## Does heater–sensor reciprocity survive an imperfect flow reversal?

**Question.** I have two stacked dies with coolant flowing between them. Site A is on the lower die and site B on the upper die, 2 mm downstream of A. Each site has a heater strip and a diode sensor spanning the die width. I heat A and read B, then reverse the flow, heat B and read A. Reciprocity says the two rises above inlet temperature, per watt, are equal if the velocity field is exactly reversed. My pump delivers 1 cm³/s forward but 1.05 cm³/s in reverse. Where does exact reversal enter the proof, and how large a gap should I expect? The dies are 0.1 mm thick and 10 mm wide across the flow.

---

**Answer.** Exact reversal cancels an advection term in the volume integral. With your flow rates, the model below puts the reversed reading about 3.5 % below the forward one.

### Where the assumption enters

Let $G$ be the forward temperature rise per watt released at A, with velocity $\mathbf u$. Let $\tilde G$ be the rise per watt released at B in the second run, with velocity

$$\mathbf v=-(\mathbf u+\mathbf w).$$

The field $\mathbf w$ is the reversal error. Both flows are steady and incompressible, with no flow through walls. The conductivity $k$ may vary with position but not with temperature, and the coolant's $\rho c$ is constant. Then

$$\rho c\,\mathbf u\cdot\nabla G-\nabla\cdot(k\nabla G)=\varphi_A,$$

$$\rho c\,\mathbf v\cdot\nabla\tilde G-\nabla\cdot(k\nabla\tilde G)=\varphi_B.$$

Here $\varphi_A$ and $\varphi_B$ are the site footprints, each with unit volume integral. Each footprint both distributes the heat and weights the sensor reading, so

$$R_{BA}=\int\varphi_B G\,dV,\qquad \tilde R_{AB}=\int\varphi_A\tilde G\,dV.$$

Multiply the first equation by $\tilde G$ and the second by $G$, subtract, and integrate. Two groups of terms become surface integrals:

- Conduction gives $-\oint k(\tilde G\,\partial_nG-G\,\partial_n\tilde G)\,dS$.
- The part of advection containing $\mathbf u$ gives $\oint\rho c\,G\tilde G\,\mathbf u\cdot\mathbf n\,dS$, because $\nabla\cdot\mathbf u=0$.

Take the outer walls as adiabatic, and temperature and normal heat flux as continuous at internal interfaces. At the far end of each long adiabatic duct, one of the two rises vanishes and both gradients vanish. Both surface integrals are then zero, which leaves

$$\tilde R_{AB}-R_{BA}=\int\rho c\,G\,\mathbf w\cdot\nabla\tilde G\,dV .$$

If $\mathbf w=0$, reciprocity follows. If not, the first correction is obtained by replacing $\tilde G$ on the right with $\tilde G_0$, the field for exact reversal.

### A mismatch in flow rate

Suppose the reversed flow has the same pattern but a different magnitude: $\mathbf w=\varepsilon\mathbf u$. Your readings give $\varepsilon=$ 0.050.

There is a shortcut. Reciprocity applied at the second flow rate says that $\tilde R_{AB}$ equals the forward coupling at that same rate. With $M$ the forward heat-capacity rate of the coolant, in W/K,

$$\tilde R_{AB}-R_{BA}=R_{BA}\big((1+\varepsilon)M\big)-R_{BA}(M)\simeq\varepsilon M\frac{\partial R_{BA}}{\partial M}.$$

So the task is to find how the cross-die coupling depends on flow.

### A model of the stack

Let $x$ point along the forward flow, with A at $x=0$. Treat the dies as identical thin plates extending far beyond both sites, and each heater as a line source across the full width. Each die has $\kappa=k_d\times\text{thickness}\times\text{width}$, where $k_d$ is its conductivity. Per unit length, $g$ is the conductance from each die to the coolant, and $b$ is the direct conductance between dies through the channel walls. Both are held fixed when the flow changes, and conduction along the coolant is set to zero. For one watt at A,

$$\kappa\theta_1''=g(\theta_1-\theta_f)+b(\theta_1-\theta_2)-\delta(x),$$

$$\kappa\theta_2''=g(\theta_2-\theta_f)+b(\theta_2-\theta_1),$$

$$M\theta_f'=g(\theta_1+\theta_2-2\theta_f).$$

Define $s=(\theta_1+\theta_2)/2$ and $d=(\theta_1-\theta_2)/2$. The difference decouples from the coolant:

$$d=\frac{e^{-\nu|x|}}{4\kappa\nu},\qquad \nu=\sqrt{\frac{g+2b}{\kappa}}.$$

For the mean, adding the die equations and integrating from far upstream gives $M\theta_f=2\kappa s'+H(x)$, where $H$ is the unit step. Put $p=g/M$, $\mu^2=g/\kappa$ and $q=\sqrt{p^2+\mu^2}$. Eliminating $\theta_f$ gives

$$s''+2p\,s'-\mu^{2}s=-\frac{\mu^2}{M}H(x)-\frac{\delta(x)}{2\kappa}.$$

The bounded solution that is continuous at $x=0$, with a slope jump of $-1/(2\kappa)$, is

$$s=\frac{(q+p)^2}{4gq}\,e^{(q-p)x}\quad(x<0),$$

$$s=\frac1M+\frac{(q-p)^2}{4gq}\,e^{-(q+p)x}\quad(x>0).$$

The cross-die coupling is $R_{BA}=s-d$, evaluated at B.

### The first correction

The term $d$ does not contain $M$. At fixed $g$ and $\kappa$, $M\,\partial/\partial M=-p\,\partial/\partial p$ and $\partial q/\partial p=p/q$. For B a distance $\ell$ downstream of A,

$$\boxed{\Delta R=-\frac{\varepsilon}{M}\left[1-\frac{(q-p)^2}{4q^2}\left(2+\frac pq+(q+p)\ell\right)e^{-(q+p)\ell}\right]}$$

where $\Delta R$ is the first-order value of $\tilde R_{AB}-R_{BA}$. If B were instead a distance $\ell$ upstream of A in the forward run,

$$\Delta R=-\frac{\varepsilon}{M}\,\frac{(q+p)^2}{4q^2}\left(2-\frac pq+(q-p)\ell\right)e^{-(q-p)\ell}.$$

The volume integral gives the same downstream result. In this model it becomes $\varepsilon M\int\theta_f(x)\,\frac{d}{dx}\theta_f(\ell-x)\,dx$, since exact reversal with the heater at B mirrors the coolant profile.

### Size for your stack

I assume these model parameters:

- die conductivity $k_d$: 120 W/(m K)
- die-to-coolant conductance $g$: 200 W/(m K)
- direct die-to-die conductance $b$: 100 W/(m K)
- coolant heat capacity per volume: 4.2 J/(cm³ K)

They give $M=$ 4.20 W/K, $p=$ 0.0476 mm⁻¹, $q=$ 1.29 mm⁻¹ and $\nu=$ 1.83 mm⁻¹.

| B relative to A in the forward run | $R_{BA}$ (K/W) | $\Delta R$ (K/W) | $\Delta R/R_{BA}$ (%) |
|---|---:|---:|---:|
| 2 mm downstream | 0.311 | −0.0110 | −3.54 |
| 2 mm upstream | 0.115 | −0.00118 | −1.03 |

The first row is your arrangement. Evaluating the coupling at both flow rates, without expanding in $\varepsilon$, gives a shift of −0.0105 K/W there. To first order, you can compensate by subtracting the negative $\Delta R$ from the reversed reading, which raises it.

With B downstream of A in the forward run, the fractional gap is larger in magnitude than with B the same distance upstream. Both first-order results are plotted against $\ell$, with the forward flow fixed at 1 cm³/s, $\varepsilon=$ 0.050 and the die dimensions and assumed parameters unchanged. The curves start together at $\ell=0$, then the downstream one falls towards $-\varepsilon$ while the upstream one stays much closer to zero.

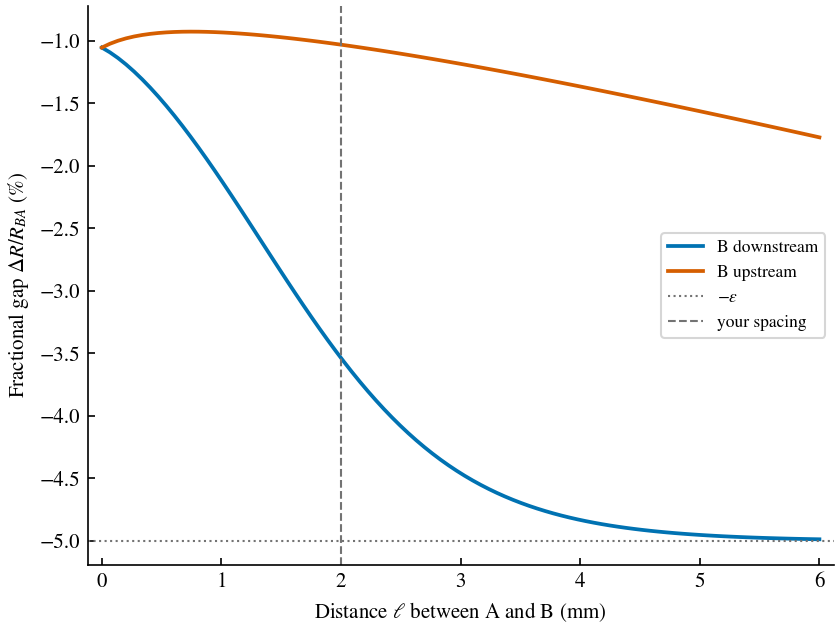

Two consequences follow from the formulas:

- **Distance downstream.** As $\ell$ grows, $R_{BA}\to1/M$ and $\Delta R\to-\varepsilon/M$. The fractional gap therefore tends to $-\varepsilon$, or −5.0 % for your pump.
- **Different dies.** A sensor on the heater's own die at the same $x$ reads $s+d$ instead of $s-d$. Its absolute shift is the same because $d$ is independent of flow, but its fractional shift is smaller in magnitude because $d>0$.

These sizes belong to the model with the assumed parameters. The volume integral also covers a reversal error that changes the flow pattern, but then the full field $\mathbf w$ is needed, not just the two flow-meter readings.